# Purging unreacted precursor from a supported film

## Problem 1. Which profiles decay without changing shape?

**Lecturer:** A film occupies $0<x<h$. The substrate at $x=0$ lets nothing through, and purge gas sweeps the surface at $x=h$. Dissolved precursor has concentration $c(x,t)$ and constant diffusivity $D$. It neither reacts nor binds, and $h$ stays fixed. Find every profile of the form $X(x)\,T(t)$ that the film allows.

**Solution**

**Student:** What does "swept" mean as an equation?

**Lecturer:** We take the precursor pressure in the gas as zero and the surface as being in equilibrium with that gas, so $c(h,t)=0$. The flux is $J=-D\,\partial c/\partial x$, counted positive towards the surface. A sealed substrate means $J=0$ at $x=0$. Conservation of precursor then gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad \left.\frac{\partial c}{\partial x}\right|_{x=0}=0,\qquad c(h,t)=0 .$$

**Student:** Inserting $XT$ and dividing by $DXT$ gives $T'/(DT)=X''/X$. The left side depends on $t$ and the right side on $x$, so both equal a constant $\lambda$. Why should $\lambda$ be negative?

**Lecturer:** Multiply $X''=\lambda X$ by $X$ and integrate by parts:

$$\lambda\int_0^h X^2\,dx=\big[XX'\big]_0^h-\int_0^h X'^2\,dx=-\int_0^h X'^2\,dx .$$

The bracket vanishes because $X'(0)=0$ and $X(h)=0$. Hence $\lambda\le 0$. If $\lambda$ were zero, $X$ would be constant, and $X(h)=0$ would make it vanish everywhere. So $\lambda=-k^2$ with $k>0$.

**Student:** Then $X'(0)=0$ selects $\cos kx$, and $X(h)=0$ requires $\cos kh=0$:

$$k_n=\frac{(2n+1)\pi}{2h},\qquad c_n\propto\cos(k_nx)\,e^{-Dk_n^2t},\qquad n=0,1,2,\dots$$

**Lecturer:** The slowest profile has $n=0$. Its decay time sets the clock for the rest of the chain:

$$\tau=\frac{1}{Dk_0^2}=\frac{4h^2}{\pi^2D},\qquad Dk_n^2=\frac{(2n+1)^2}{\tau}.$$

## Problem 2. How much of each profile does a uniform load contain?

**Lecturer:** Sorption has filled the film to the uniform concentration $c_0$ when the purge starts at $t=0$. Find $c(x,t)$.

**Solution**

**Student:** I object before we begin. Every cosine vanishes at $x=h$, while the initial load is $c_0$ right up to the surface. How can a sum of zeros give $c_0$?

**Lecturer:** At that point it cannot. By the Sturm–Liouville theorem the cosines form a complete set on $0<x<h$, which means that their sum approaches $c_0$ in the mean-square sense. A single point holds no precursor, so the mismatch there does not change the content.

**Student:** Then I write $c(x,0)=\sum_n a_n\cos k_nx$ and project. The cosines are orthogonal:

$$\int_0^h\cos(k_mx)\cos(k_nx)\,dx=\frac h2\,\delta_{mn}.$$

Since $\sin k_nh=(-1)^n$,

$$a_n=\frac{2c_0}{h}\int_0^h\cos(k_nx)\,dx=\frac{2c_0(-1)^n}{k_nh}=\frac{4c_0(-1)^n}{(2n+1)\pi}.$$

**Lecturer:** Each term now decays at its own rate:

$$\frac{c(x,t)}{c_0}=\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\cos\!\left(\frac{(2n+1)\pi x}{2h}\right)e^{-(2n+1)^2t/\tau}.$$

## Problem 3. What fraction of the load remains?

**Lecturer:** Let $f(t)$ be the precursor left in the film divided by its initial amount. Find $f(t)$, and check it at $t=0$.

**Solution**

**Student:** The initial amount per area is $c_0h$. I integrate the profile over the thickness. Each cosine contributes $(-1)^n/k_n$, and this sign cancels the one in $a_n$:

$$f(t)=\frac1{c_0h}\int_0^hc\,dx=\sum_{n=0}^{\infty}w_n\,e^{-(2n+1)^2t/\tau},\qquad w_n=\frac{8}{(2n+1)^2\pi^2}.$$

**Lecturer:** And at the start?

**Student:** The sum $\sum_{n=0}^\infty 1/(2n+1)^2=\pi^2/8$ gives $f(0)=1$, as it must.

**Lecturer:** Every weight is positive and every exponential falls. So $f$ decreases steadily from 1 towards 0, and each fraction $\varepsilon$ between 0 and 1 is reached at one definite time $t_\varepsilon$.

## Problem 4. How long must the purge last?

**Lecturer:** Keep the first term of $f$ and solve for the time at which the fraction $\varepsilon$ remains. Then bound the error.

**Solution**

**Student:** Setting $\varepsilon=(8/\pi^2)\,e^{-t_1/\tau}$ gives

$$\boxed{t_1=\frac{4h^2}{\pi^2D}\,\ln\frac{8}{\pi^2\varepsilon}}$$

But the first term alone starts at $8/\pi^2$, not at 1. Why should I trust a formula that is wrong at $t=0$?

**Lecturer:** Because the error can be bounded at the time we need. Take $\varepsilon<8/\pi^2$, so that $t_1>0$. Write $q=e^{-t_\varepsilon/\tau}$ and let $r$ be the sum of all terms beyond the first at time $t_\varepsilon$:

$$\varepsilon=\frac{8}{\pi^2}q+r .$$

**Student:** Since $r>0$, we have $q<\pi^2\varepsilon/8$. That puts $t_\varepsilon$ later than $t_1$, so your formula stops the purge too early.

**Lecturer:** Correct. Now we find by how much. In $r$ every power of $q$ is at least the ninth, and the weights beyond the first add up to $1-8/\pi^2$. Therefore

$$\frac r\varepsilon\le\left(1-\frac8{\pi^2}\right)\frac{q^9}{\varepsilon}<b,\qquad b=\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2\varepsilon}{8}\right)^8 .$$

Solving the balance for $t_\varepsilon$ gives

$$t_\varepsilon-t_1=-\tau\ln\!\left(1-\frac r\varepsilon\right)<\frac{b}{1-b}\,\tau .$$

The last step uses $-\ln(1-b)\le b/(1-b)$ for $0\le b<1$. Our condition on $\varepsilon$ guarantees $b<\pi^2/8-1<1$.

**Student:** Let me try a fraction that is not small, $\varepsilon=1/2$.

**Lecturer:** The formula gives $t_1/\tau=$ 0.4831, and the full series gives $t_\varepsilon/\tau=$ 0.4854. The bound allows a difference of at most 0.0049. Because $b$ falls as $\varepsilon^8$, a smaller fraction tightens the bound steeply.

**Student:** One more objection. If I lifted the film off its substrate and swept both faces, the exit area would double. Wouldn't the time halve?

**Lecturer:** It would fall to a quarter. With both faces swept, the profile is symmetric about the midplane, so no flux crosses it. Each half is then a sealed film of thickness $h/2$, and $t_1$ contains the square of the thickness. The exit area doubles, and the longest path to an exit halves as well.

## Problem 5. Trimethylaluminium leaving polystyrene

**Lecturer:** A polystyrene film of thickness 200 nm on a sealed substrate has been uniformly loaded with trimethylaluminium. When the water pulse begins, the fraction still in the film should be $\varepsilon=$ 0.01. Model the precursor as a single dissolved species that does not bind to the polymer, with an assumed diffusivity of 10⁻¹¹ cm²/s. Find the purge time.

**Solution**

**Student:** I would wait for $h^2/D$ and open the water valve. That is the diffusion time, isn't it?

**Lecturer:** It has the right dimensions, so let us see what it leaves behind. Here $h^2/D$ is 40 s. In units of $\tau$ it equals $\pi^2/4$, whatever the film. The series for $f$ then leaves a fraction 0.0687, which is above the target.

**Student:** So I need the logarithm. First the clock:

$$\tau=\frac{4h^2}{\pi^2D}$$

This is 16.2 s. The factor $\ln\big(8/(\pi^2\varepsilon)\big)$ is 4.40. Their product is the purge time:

**$t_1=$ 71.3 s.**

**Lecturer:** The bound from Problem 4 puts the error of this time below 1.3 × 10⁻¹⁶ of $\tau$.

**Student:** You assumed the diffusivity. What survives if it is ten times smaller?

**Lecturer:** The seconds do not survive: the purge becomes ten times longer. The combination $Dt_1/h^2=$ 1.78 does, because it depends on $\varepsilon$ alone. The time in seconds therefore belongs to the model with its assumed $D$. At fixed $D$ and $\varepsilon$, doubling the thickness makes the purge four times longer.

**Student:** My last complaint is about the average. Water that reaches the substrate meets the local concentration there. Is that also down to $\varepsilon c_0$?

**Lecturer:** No. Set $x=0$ in the profile of Problem 2:

$$\frac{c(0,t)}{c_0}=\frac4\pi\left(e^{-t/\tau}-\frac13e^{-9t/\tau}+\dots\right).$$

At the end of your purge this is 0.0157. The first terms of the local and the average concentration stand in the ratio $(4/\pi)/(8/\pi^2)=\pi/2$.

**Student:** Then I can set the criterion at the substrate instead. The terms alternate in sign and shrink, so the first term lies above the sum. Setting that first term equal to $\varepsilon$ gives a time that is long enough:

$$t_{\text{sub}}=\tau\ln\frac{4}{\pi\varepsilon}=t_1+\tau\ln\frac\pi2 .$$

For this film that is 78.6 s.

**Lecturer:** So the water pulse has two possible starting times, one for each criterion. After 71.3 s the film as a whole retains the fraction 0.01 of its load. After 78.6 s the concentration at the substrate has also fallen to that fraction of $c_0$. Both times rest on a uniform initial load, constant $D$ and $h$, no reaction or binding, a sealed substrate and zero concentration at the swept surface.

The two curves soon become straight and parallel, and the concentration at the substrate reaches the target $\varepsilon=$ 0.01 later than the film average does. Plotted on a logarithmic scale against the purge time are $c(0,t)/c_0$ and $f(t)$ from the full series, for $h=$ 200 nm and the assumed $D=$ 10⁻¹¹ cm²/s. The vertical lines mark $t_1$ and $t_{\text{sub}}$.

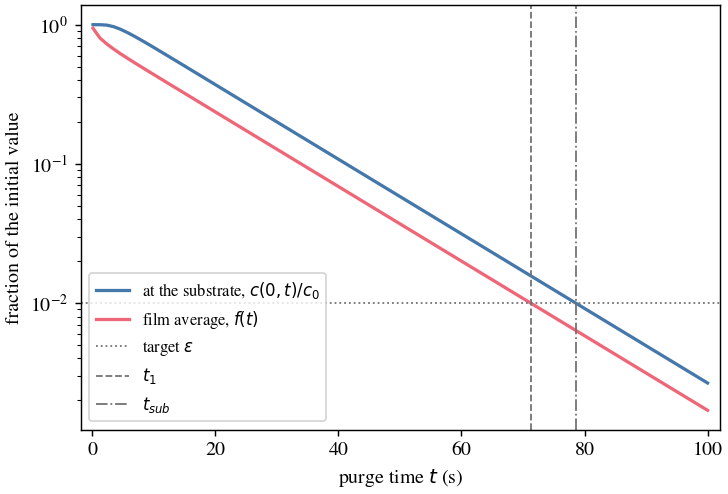

